# Inferring pulsed entanglement from three variances of light

**Lecturer:** One vibrational mode of a silicon nitride membrane is coupled to an optical cavity. We treat it as a model system with an assumed mechanical frequency $\omega_m/2\pi$ = 10 MHz and an assumed cavity linewidth $\kappa/2\pi$ = 1 MHz, where $\kappa$ is the decay rate of the energy. Before every shot the mode is prepared in the same thermal state, of unknown occupation $n_0$. A rectangular laser pulse, detuned from the cavity by $+\omega_m$ (blue) or $-\omega_m$ (red), switches on a coupling of unknown strength $g$, the same for both detunings. A homodyne detector of unknown efficiency $\eta$ records a quadrature of the outgoing pulse.

For any mode $b$ the quadratures are $X=(b+b^\dagger)/\sqrt2$ and $P=(b-b^\dagger)/(i\sqrt2)$, so the vacuum has variance $1/2$. Call the recorded variance minus $1/2$ the excess $y$. The following values were made for this exercise and are rounded as data would be. Each stands for $M$ = 100000 shots, and $t$ = 0.2 ms.

| Pulse | Duration | Excess variance |
|---|---|---|
| blue | $t$ | $y_1$ = 9.20 |
| blue | $2t$ | $y_2$ = 46.2 |
| red | $t$ | $y_3$ = 1.82 |

Find $n_0$, $g$ and $\eta$ with their errors, and decide whether the shorter blue pulse entangles the membrane with the light.

## What a pulse does

**Student:** All three numbers describe light. To say anything about the membrane I need a model, so what are you assuming?

**Lecturer:** The coupling is linearised about the drive. The sidebands are resolved, $\kappa\ll\omega_m$, and we make the rotating-wave approximation. The coupling is weak, $g\ll\kappa$, and the pulse is long, $\kappa t\gg1$. The membrane suffers no damping or heating during a pulse. The cavity has one port, whose input fluctuations are vacuum, with $[a_{\rm in}(s),a_{\rm in}^\dagger(s')]=\delta(s-s')$ at times $s$ and $s'$.

Let $a$ be the cavity mode and $b$ the mechanical mode, each in its rotating frame. With a suitable choice of phases the blue drive gives $H=i\hbar g(a^\dagger b^\dagger-ab)$, so

$$\dot a=-\frac{\kappa}{2}a+gb^\dagger+\sqrt\kappa\,a_{\rm in},\qquad \dot b=ga^\dagger,\qquad a_{\rm out}=\sqrt\kappa\,a-a_{\rm in}.$$

For weak coupling and a long pulse the cavity follows adiabatically, $a=(2g/\kappa)b^\dagger+(2/\sqrt\kappa)a_{\rm in}$. With $G=2g^2/\kappa$ this leaves

$$\dot b=Gb+\sqrt{2G}\,a_{\rm in}^\dagger,\qquad a_{\rm out}=a_{\rm in}+\sqrt{2G}\,b^\dagger,$$

and, starting from $b(0)=b_0$,

$$b(s)=e^{Gs}\left[b_0+\sqrt{2G}\int_0^s e^{-Gu}a_{\rm in}^\dagger(u)\,du\right].$$

**Student:** The output is a continuum of modes. Two-mode squeezing needs a single one.

**Lecturer:** The solution selects it. Define

$$r=Gt=\frac{2g^2t}{\kappa},\qquad x=e^{2r},$$

and two modes normalised to $[A,A^\dagger]=1$:

$$A_{\rm in}=\sqrt{\frac{2G}{1-1/x}}\int_0^t e^{-Gs}a_{\rm in}\,ds,\qquad A_{\rm out}=\sqrt{\frac{2G}{x-1}}\int_0^t e^{Gs}a_{\rm out}\,ds.$$

Insert $b(s)$ into the second integral and exchange the order of integration. The weight of $a_{\rm in}(u)$ in that integral becomes

$$e^{Gu}+2Ge^{-Gu}\int_u^t e^{2Gs}ds=x\,e^{-Gu},$$

which is the profile of $A_{\rm in}$. Collecting the normalisations gives two-mode squeezing:

$$b(t)=\sqrt x\,b_0+\sqrt{x-1}\,A_{\rm in}^\dagger,\qquad A_{\rm out}=\sqrt x\,A_{\rm in}+\sqrt{x-1}\,b_0^\dagger.$$

**Student:** That amplifies the thermal noise in both modes. How can more noise prove entanglement?

**Lecturer:** The amplified noise is shared. Label the final membrane by $m$, the outgoing mode by $L$ and the initial membrane by $0$. Then

$$X_m-X_L=(\sqrt x-\sqrt{x-1})(X_0-X_{\rm in}),$$

$$P_m+P_L=(\sqrt x-\sqrt{x-1})(P_0+P_{\rm in}).$$

The inputs are independent, so each of the last brackets has variance $(n_0+\tfrac12)+\tfrac12$. The Einstein–Podolsky–Rosen (EPR) variance is therefore

$$\boxed{\Delta={\rm Var}(X_m-X_L)+{\rm Var}(P_m+P_L)=2(n_0+1)\left(e^r-\sqrt{e^{2r}-1}\right)^2.}$$

By the criterion of Duan, Giedke, Cirac and Zoller, every separable state of two modes obeys

$${\rm Var}(X_m-hX_L)+{\rm Var}(P_m+hP_L)\ge1+h^2$$

for any real weight $h$. Taking $h=1$, a value $\Delta<2$ proves entanglement. Since $\sqrt x-\sqrt{x-1}$ is the reciprocal of $\sqrt x+\sqrt{x-1}$, this happens when $\sqrt x+\sqrt{x-1}>\sqrt{n_0+1}$, that is, for

$$r>r_0=\ln\frac{n_0+2}{2\sqrt{n_0+1}}.$$

## From the data to the parameters

**Student:** Your filter $e^{Gs}$ contains the unknown $G$. Isn't it circular to use it for the data?

**Lecturer:** The homodyne records can be stored and filtered afterwards. The operator $b_0^\dagger$ enters $a_{\rm out}$ with the profile $e^{Gs}$, and the remaining terms annihilate the vacuum. The photon number in any normalised filter is thus proportional to its squared overlap with that profile, and by the Cauchy–Schwarz inequality the matched filter maximises it. We take the tabulated values to be these maxima, with no error from the choice of filter.

Model the detector as a beam splitter that admits a vacuum mode $v$, so that it sees $D=\sqrt\eta\,A_{\rm out}+\sqrt{1-\eta}\,v$. Both $\langle D\rangle$ and $\langle D^2\rangle$ vanish, so $y=\langle D^\dagger D\rangle=\eta\langle A_{\rm out}^\dagger A_{\rm out}\rangle$. Doubling the duration turns $x$ into $x^2$, and

$$y_1=\eta(n_0+1)(x-1),\qquad y_2=\eta(n_0+1)(x^2-1).$$

**Student:** Then a warm membrane with a poor detector looks like a cold one with a good detector. Both equations contain the same product $\eta(n_0+1)$.

**Lecturer:** The red pulse separates the factors. Its interaction is $H=i\hbar g(a^\dagger b-ab^\dagger)$, and the same elimination gives

$$\dot b=-Gb-\sqrt{2G}\,a_{\rm in},\qquad a_{\rm out}=a_{\rm in}+\sqrt{2G}\,b.$$

The matched filter is now $e^{-Gs}$. It yields $A_{\rm out}=\sqrt{1-1/x}\,b_0+A'_{\rm in}/\sqrt x$, where $A'_{\rm in}$ is the normalised input mode with profile $e^{Gs}$. Here $b_0$ stands in place of $b_0^\dagger$, so

$$y_3=\eta\,n_0\,(1-1/x).$$

**Student:** So $y_2/y_1=x+1$, and the ratio $q=xy_3/y_1$ equals $n_0/(n_0+1)$. The efficiency cancels from both, and I get

$$x=\frac{y_2}{y_1}-1,\qquad n_0=\frac{q}{1-q},\qquad \eta=\frac{y_1-xy_3}{x-1},\qquad g=\sqrt{\frac{\kappa\ln x}{4t}}.$$

**Lecturer:** That solution is unique, and it is physical if $x>1$, $q<1$ and $\eta\le1$. Our data meet these conditions, with $x$ = 4.022 and $q$ = 0.796. They give $r$ = 0.696, $n_0$ = 3.89, $\eta$ = 0.62 and $g/2\pi$ = 16.64 kHz. The ratios in our premises are $g/\kappa$ = 0.017, $\kappa/\omega_m$ = 0.1 and $1/(\kappa t)$ = 8.0 × 10⁻⁴.

The inferred $r$ exceeds the threshold $r_0$ = 0.287, and the EPR variance is $\Delta$ = 0.70.

## How the errors carry through

**Student:** I distrust that result. You divided by $1-q$, a difference of two nearby numbers.

**Lecturer:** Then start from the errors of the data. Each shot gives a Gaussian number of zero mean and variance $y+\tfrac12$, whose square has variance $2(y+\tfrac12)^2$. The mean square of $M$ independent shots therefore has standard deviation $(y+\tfrac12)\sqrt{2/M}$. The relative errors $\epsilon_i=\delta y_i/y_i$ have standard deviations

$$\sigma_i=\left(1+\frac1{2y_i}\right)\sqrt{\frac2M},$$

which are 0.47 %, 0.45 % and 0.57 %. We count this sampling error alone, take the three runs as independent, and treat $\kappa$, $t$ and the vacuum level as known.

Put $p=(x+1)/x$. To first order,

$$\frac{\delta x}{x}=p(\epsilon_2-\epsilon_1),\qquad \frac{\delta q}{q}=\frac{\delta x}{x}+\epsilon_3-\epsilon_1.$$

From $g\propto\sqrt{\ln x}$ and $n_0+1=1/(1-q)$ it follows that

$$\frac{\delta g}{g}=\frac{p}{4r}(\epsilon_2-\epsilon_1),\qquad \frac{\delta n_0}{n_0}=(n_0+1)\left[-(p+1)\epsilon_1+p\epsilon_2+\epsilon_3\right].$$

The factor $n_0+1$ is the amplification you suspected: the occupation is read from the gap $1-q=1/(n_0+1)$, which closes as the membrane gets warmer.

For the other two quantities put $w=\sqrt{x/(x-1)}$. Differentiating $\eta=y_1/[(n_0+1)(x-1)]$ gives

$$\frac{\delta\eta}{\eta}=\left[1+w^2p+n_0(p+1)\right]\epsilon_1-(w^2+n_0)p\,\epsilon_2-n_0\epsilon_3.$$

The derivative of $\ln(\sqrt x-\sqrt{x-1})^2$ with respect to $\ln x$ is $-w$, so

$$\frac{\delta\Delta}{\Delta}=\frac{\delta n_0}{n_0+1}-w\frac{\delta x}{x}=-\left[n_0+(n_0-w)p\right]\epsilon_1+(n_0-w)p\,\epsilon_2+n_0\epsilon_3.$$

Each relative error has the form $\sum_i c_i\epsilon_i$, with standard deviation $\sqrt{\sum_i c_i^2\sigma_i^2}$:

| Quantity | $c_1$ | $c_2$ | $c_3$ | Value and standard deviation |
|---|---|---|---|---|
| $g/2\pi$ | -0.45 | 0.45 | 0 | (16.64 ± 0.05) kHz |
| $n_0$ | -11.00 | 6.11 | 4.89 | 3.89 ± 0.25 |
| $\eta$ | 11.41 | -6.52 | -3.89 | 0.62 ± 0.04 |
| $\Delta$ | -7.31 | 3.42 | 3.89 | 0.70 ± 0.03 |

The coefficients sum to one for $\eta$ and to zero in the other rows. A common scale error in the three excesses therefore goes into $\eta$ and leaves $g$, $n_0$ and $\Delta$ unchanged.

**Student:** When I add the contributions of $n_0$ and $x$ to $\Delta$ in quadrature, I get 5.3 %. Your coefficients give 4.4 %. Why is yours smaller?

**Lecturer:** Those two errors are correlated, since both contain $\epsilon_2-\epsilon_1$. An upward fluctuation of $y_2$ raises the inferred occupation, which increases $\Delta$, and also the inferred squeezing, which decreases it. Addition in quadrature applies to the independent errors $\epsilon_i$.

**Student:** It is still a first-order calculation, and there is a pole at $q=1$.

**Lecturer:** Then drop the linearisation and let each datum range over three standard deviations either way. Both $x$ and $q$ fall with $y_1$, and neither falls with $y_2$ or $y_3$. Their extremes thus lie at the two corners of this box where $y_1$ moves against the other two data. The largest $q$ is 0.850, short of the pole. The smallest $n_0$ is 2.92 and the largest $w$ is 1.16, so $n_0>w$ throughout the box.

The coefficients of $\Delta$ are its logarithmic derivatives, and they therefore keep their signs. Its extremes lie at the same two corners, where the full formulas give 0.58 and 0.91. Throughout the box $\Delta$ stays below the separable bound.

## What has been shown

**Student:** Three data fix three parameters, with nothing left over to test the model. Have we proved entanglement?

**Lecturer:** We have inferred it, conditional on the premises. Suppose the membrane received a uniformly random, unrecorded phase shift just after the pulse. All three data would stay the same, but the quadrature covariances between membrane and light would average to zero. The separate quadrature variances are $x(n_0+1)-\tfrac12$ for the membrane and $(x-1)(n_0+1)+\tfrac12$ for the light, so $\Delta$ would become $2(n_0+1)(2x-1)$ = 69. Without our dynamical premises the three data therefore do not fix $\Delta$.

**Student:** Grant me a readout of the membrane that adds no noise. Would I then find the value in your table?

**Lecturer:** No, because your light still passes through the lossy detector. With $D$ in place of $A_{\rm out}$ and a general weight,

$$X_m-hX_D=\left(\sqrt x-h\sqrt{\eta(x-1)}\right)X_0+\left(\sqrt{x-1}-h\sqrt{\eta x}\right)X_{\rm in}-h\sqrt{1-\eta}\,X_v.$$

The combination $P_m+hP_D$ has the same coefficients up to signs. Adding the two variances gives

$$\Delta_h=h^2-1+2(n_0+1)\left(\sqrt x-h\sqrt{\eta(x-1)}\right)^2.$$

At $h=1$ our parameters predict 3.93, which is above the separable bound.

**Student:** So the loss has destroyed the entanglement.

**Lecturer:** That does not follow, because the criterion is a sufficient condition and we are free to choose the weight. Take

$$h=\sqrt{\frac{x}{\eta(x-1)}},$$

which is 1.46 for our parameters. The initial motion of the membrane then cancels, and $\Delta_h=h^2-1$ = 1.14, against the separable bound $h^2+1$ = 3.14. Within the model this choice violates the bound for every $r>0$, every $\eta>0$ and every $n_0$, so the threshold $r_0$ belongs to the equally weighted, lossless test. The three variances thus give both the EPR variance before detection, $\Delta$ = 0.70 ± 0.03, and the weight with which a joint measurement would reveal the entanglement through this detector.

Compare the detected light, $\eta$ = 0.62, with the lossless case, $\eta=1$, in the plot of $\Delta_h/(1+h^2)$ against the weight at the inferred $n_0$ = 3.89 and $r$ = 0.696, where a value below one proves entanglement. At $h=1$ only the lossless curve lies below the bound. The loss makes the dip shallower and moves it to larger weights, but at $h$ = 1.46 the detected curve is still well below one, at 0.36.

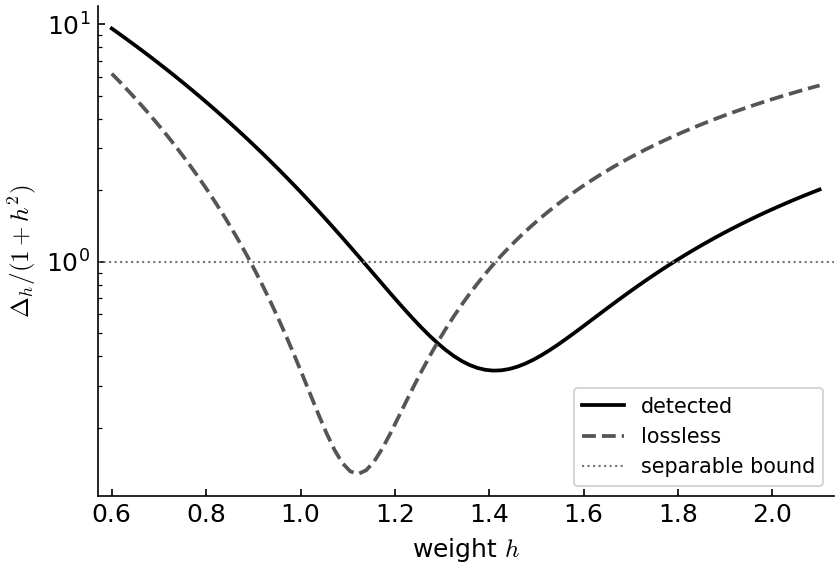

